# Partial sublimation of a fluorosilicate layer: steady etch per cycle

**Problem.** A planar SiO$_2$ film is etched in cycles. In the modification step, HF and NH$_3$ convert oxide into solid ammonium fluorosilicate, (NH$_4$)$_2$SiF$_6$, for a time $t_1$. In the removal step, heating sublimes a fraction $f$ of the salt layer. The residue stays on the oxide and acts as a diffusion barrier in the next cycle. Find the salt thickness at the end of modification, the salt removed per cycle and the oxide etched per cycle after many cycles.

## Premises and conventions

1. The overall reactions are

$$\text{SiO}_2+6\,\text{HF}+2\,\text{NH}_3\rightarrow(\text{NH}_4)_2\text{SiF}_6+2\,\text{H}_2\text{O},$$

$$(\text{NH}_4)_2\text{SiF}_6\rightarrow\text{SiF}_4+2\,\text{NH}_3+2\,\text{HF}.$$

The first runs at the salt/oxide interface during modification. The second describes removal, and its products leave as gases without attacking the oxide.

2. Transport of HF through the salt limits the modification. NH$_3$ is in ample supply at the interface, and the water formed leaves without hindering transport.

3. The salt is dense and uniform, with a constant HF diffusivity $D$. The dissolved HF concentration is held at $C_0$ at the outer surface and is zero at the interface, where HF reacts at once. The concentration profile is the steady one for the momentary thickness, and dissolved HF is left out of the material balance.

4. Removal takes salt from the outer surface. It leaves a uniform residue with unchanged $D$, and no salt forms during this step.

5. The fraction $f$, with $0<f\le 1$, refers to the whole layer present when removal begins, including residue from earlier cycles. Both $f$ and $t_1$ are the same in every cycle.

The salt thickness is $x$. Its value at the end of the $n$th modification step is the peak thickness $x_n$. The volume per formula unit is $\Omega$ for the salt and $\Omega_{\text{ox}}$ for the oxide, and $\nu=\Omega/\Omega_{\text{ox}}$. The first cycle starts on bare oxide, so $x_0=0$.

## Part (a): growth during one modification step

Let $z$ be the depth below the outer surface of the salt, measured in the frame of the solid layer. A steady profile without reaction inside the layer is linear, and the two boundary values fix it:

$$C(z)=C_0\left(1-\frac{z}{x}\right).$$

Fick's first law gives the HF flux towards the oxide:

$$J=-D\frac{dC}{dz}=\frac{DC_0}{x}.$$

Six HF molecules produce one formula unit of salt, of volume $\Omega$. The thickness therefore grows at the rate

$$\frac{dx}{dt}=\frac{\Omega J}{6}=\frac{\Omega DC_0}{6x}.$$

Multiplication by $2x$ yields

$$\frac{d(x^2)}{dt}=B,\qquad B=\frac{\Omega DC_0}{3}.$$

The right side is constant. If the step begins with residue $r$, integration over $t_1$ gives

$$x^2=r^2+Bt_1. \tag{1}$$

A bare surface is the limit $r\to0$, for which $x=\sqrt{Bt_1}$. Equation (1) adds the squares of the thicknesses, because a given increase in thickness takes longer beneath a thicker barrier.

## Part (b): the recursion from cycle to cycle

Removal takes away $f x_{n-1}$ and leaves

$$r_{n-1}=(1-f)x_{n-1}.$$

This residue is the starting thickness of cycle $n$. With $q=1-f$, equation (1) becomes

$$x_n^2=q^2x_{n-1}^2+Bt_1. \tag{2}$$

The recursion is linear in the square of the peak thickness. A steady cycle requires $x_n=x_{n-1}=x_*$, so

$$x_*^2(1-q^2)=Bt_1.$$

The bracket factorises:

$$1-q^2=1-(1-f)^2=2f-f^2=f(2-f).$$

It is positive for $0<f\le1$. Since a thickness is not negative, there is one steady solution:

$$\boxed{x_*=\sqrt{\frac{Bt_1}{f(2-f)}}} \tag{3}$$

## Part (c): proof that the cycles approach this solution

A fixed point describes the long-term behaviour if the sequence converges to it. Subtracting $x_*^2=q^2x_*^2+Bt_1$ from equation (2) gives

$$x_n^2-x_*^2=q^2\left(x_{n-1}^2-x_*^2\right).$$

Each cycle multiplies the deviation of the squared thickness by $q^2$. Since $0\le q<1$, the deviation tends to zero, whatever the initial thickness.

For a start on bare oxide, $x_0=0$, and repeated use of this relation gives

$$x_n^2=x_*^2\left(1-q^{2n}\right),\qquad n\ge1. \tag{4}$$

The same result follows from summing the contributions of all the modification steps:

$$x_n^2=Bt_1\sum_{k=0}^{n-1}q^{2k}=Bt_1\,\frac{1-q^{2n}}{1-q^2}.$$

For $0<f<1$ the peak thickness rises from cycle to cycle towards $x_*$. For $f=1$ it equals $\sqrt{Bt_1}$ from the first cycle onwards.

Equation (4) also gives the number of cycles needed. Let the relative shortfall $1-x_n/x_*$ be at most $\delta$, with $0<\delta<1$. Then

$$\sqrt{1-q^{2n}}\ge1-\delta
\quad\Longrightarrow\quad
q^{2n}\le1-(1-\delta)^2=\delta(2-\delta).$$

For $0<f<1$ the logarithm of $q$ is negative, so dividing by it reverses the inequality:

$$n\ge\frac{\ln[\delta(2-\delta)]}{2\ln(1-f)}. \tag{5}$$

## Part (d): salt removed and oxide etched

The salt removed in cycle $n$ has thickness $fx_n$. Its limit follows from equation (3):

$$\boxed{\Delta_*=f x_*=\sqrt{\frac{Bt_1f}{2-f}}} \tag{6}$$

The oxide consumed in a cycle is set by the salt grown in that cycle, which is

$$g_n=x_n-qx_{n-1}.$$

One formula unit of SiO$_2$ becomes one formula unit of salt. On a planar surface the oxide thickness consumed is therefore $g_n/\nu$. As $x_n$ and $x_{n-1}$ both tend to $x_*$,

$$g_n\to x_*-(1-f)x_*=fx_*=\Delta_*.$$

Growth and removal balance in the steady cycle, and the oxide etch per cycle is

$$\boxed{h_*=\frac{\Delta_*}{\nu}=\frac{1}{\nu}\sqrt{\frac{Bt_1f}{2-f}}} \tag{7}$$

Before the steady cycle is reached, growth and removal differ. Growth on a residue $r$ is

$$G(r)=\sqrt{r^2+Bt_1}-r,\qquad
\frac{dG}{dr}=\frac{r}{\sqrt{r^2+Bt_1}}-1<0.$$

For $0<f<1$ the residue thickens from cycle to cycle, so the growth $g_n$ falls towards $\Delta_*$. The removed thickness $fx_n$ rises towards the same value.

The difference between them is stored in the residue. Summing $g_n$ over $N$ cycles with $x_0=0$ gives

$$\sum_{n=1}^{N}g_n=\sum_{n=1}^{N}x_n-q\sum_{n=1}^{N-1}x_n
=\sum_{n=1}^{N}fx_n+qx_N. \tag{8}$$

The last term is the salt left after the $N$th removal. It contains oxide that has been converted but has not yet left the surface.

## Part (e): consequences of incomplete removal

**Complete removal.** For $f=1$, equations (3) and (6) both give $\sqrt{Bt_1}$, the thickness grown on bare oxide.

**Dependence on the fraction.** The squared removal per cycle is proportional to $f/(2-f)$, whose derivative is

$$\frac{d}{df}\left(\frac{f}{2-f}\right)=\frac{2}{(2-f)^2}>0.$$

At fixed $B$ and $t_1$, a larger removed fraction thus gives a larger steady etch per cycle. As $f\to0$, the ratio of $f/(2-f)$ to $f/2$ tends to 1, so $\Delta_*$ approaches $\sqrt{Bt_1f/2}$. The removal then falls as the square root of $f$, because the smaller fraction is taken from a thicker layer.

**Comparison with a single exposure.** Taking the fraction $f$ of a layer grown on bare oxide would give $f\sqrt{Bt_1}$. The steady removal differs from this by the factor

$$\frac{\Delta_*}{f\sqrt{Bt_1}}=\frac{1}{\sqrt{f(2-f)}}\ge1,$$

since $f(2-f)=1-(1-f)^2\le1$. The retained salt raises the thickness from which the fraction is taken.

The salt removed per cycle, in units of $\sqrt{Bt_1}$, is plotted against $f$ for the steady cycle, its small-$f$ limit and a single exposure of bare oxide; in these units the curves do not depend on $B$ or $t_1$. The steady removal lies above that of the single exposure for $f<1$ and meets it at $f=1$. It follows the square-root limit at small $f$ and rises above it as $f$ grows.

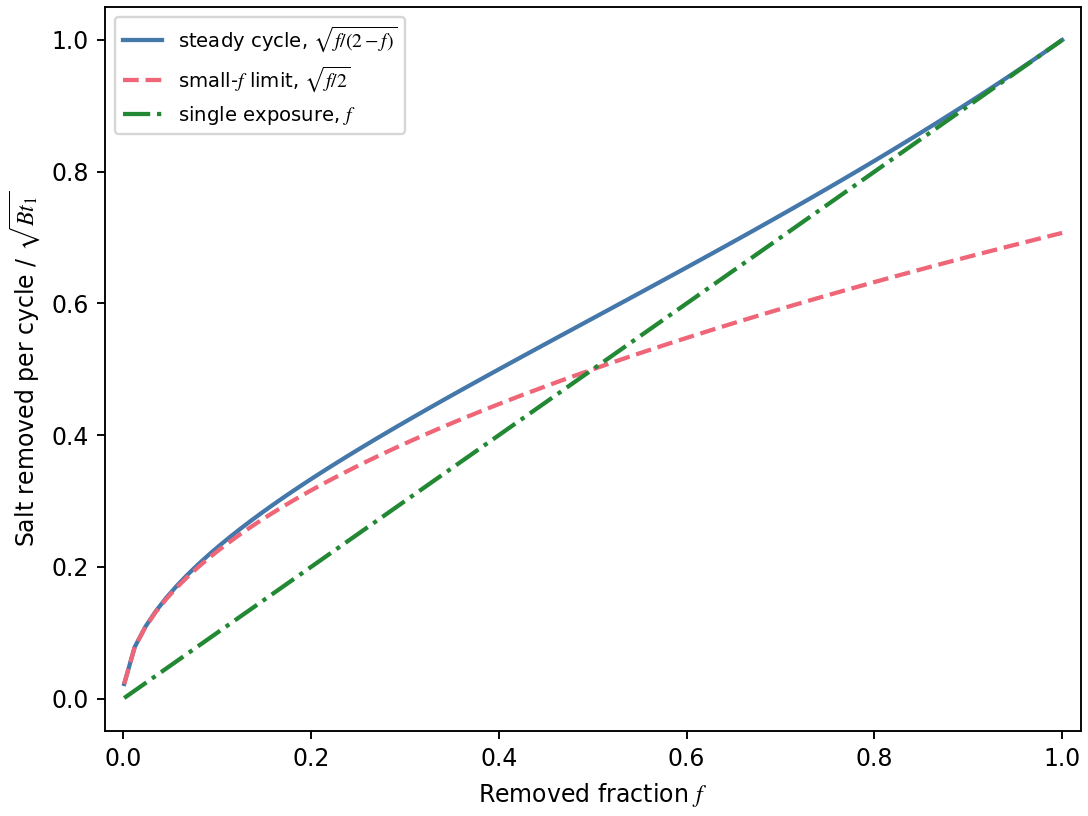

**The fraction from two oxide losses.** Let $\rho$ be the steady oxide consumption per cycle divided by that of the first cycle on bare oxide. The factor $\nu$ cancels, and

$$\rho=\frac{\Delta_*}{\sqrt{Bt_1}}=\sqrt{\frac{f}{2-f}}.$$

Squaring and solving for $f$ gives

$$f=\frac{2\rho^2}{1+\rho^2}.$$

Under the stated premises, these two oxide losses determine the removed fraction without knowledge of $B$ or $\nu$.

## Part (f): numerical illustration

Consider a model fluorosilicate layer on planar SiO$_2$. The modification time is $t_1=$ 30 s, and each heating step removes the fraction $f=$ 0.3. The following parameters are assumed:

- HF diffusivity in the salt: $D=$ 2000 nm$^2$/s
- HF concentration at the outer surface: $C_0=$ 0.01 nm$^{-3}$
- volume per formula unit of salt: $\Omega=$ 0.15 nm$^3$
- volume per formula unit of oxide: $\Omega_{\text{ox}}=$ 0.045 nm$^3$

**Growth constant.** From part (a),

$B=\Omega DC_0/3=$ 1 nm$^2$/s.

One exposure of bare oxide gives a salt thickness $\sqrt{Bt_1}=$ 5.48 nm.

**Dissolved HF.** The linear profile stores $C_0x/2$ molecules per area, while forming the layer takes $6x/\Omega$. Their ratio is $C_0\Omega/12=$ 1.25 × 10⁻⁴, which gives the size of the dissolved amount left out of the balance.

**Steady cycle.** Equation (3) gives the peak thickness

$x_*=$ 7.67 nm.

Equation (6) gives the salt removed per cycle,

$\Delta_*=$ 2.30 nm,

and the residue after each removal is 5.37 nm thick. With $\nu=$ 3.33, equation (7) gives the oxide etch per cycle:

$h_*=$ 0.690 nm.

**Approach to the steady cycle.** Equation (2), started on bare oxide, gives the values below.

| Cycle | Peak salt $x_n$ (nm) | Salt removed $fx_n$ (nm) | Salt grown $g_n$ (nm) | Oxide consumed $g_n/\nu$ (nm) |
|---|---|---|---|---|
| 1 | 5.48 | 1.64 | 5.48 | 1.64 |
| 2 | 6.69 | 2.01 | 2.85 | 0.856 |
| 3 | 7.20 | 2.16 | 2.52 | 0.757 |
| 4 | 7.45 | 2.23 | 2.40 | 0.721 |
| Limit | 7.67 | 2.30 | 2.30 | 0.690 |

The removed and grown thicknesses approach their common limit from opposite sides, as part (d) requires. For a relative shortfall $\delta=$ 0.01 in the peak thickness, the right side of equation (5) is 5.49. The first cycle that meets this tolerance is therefore number 6.

**Answer.** For this model, the steady cycle removes 2.30 nm of salt and etches 0.690 nm of SiO$_2$.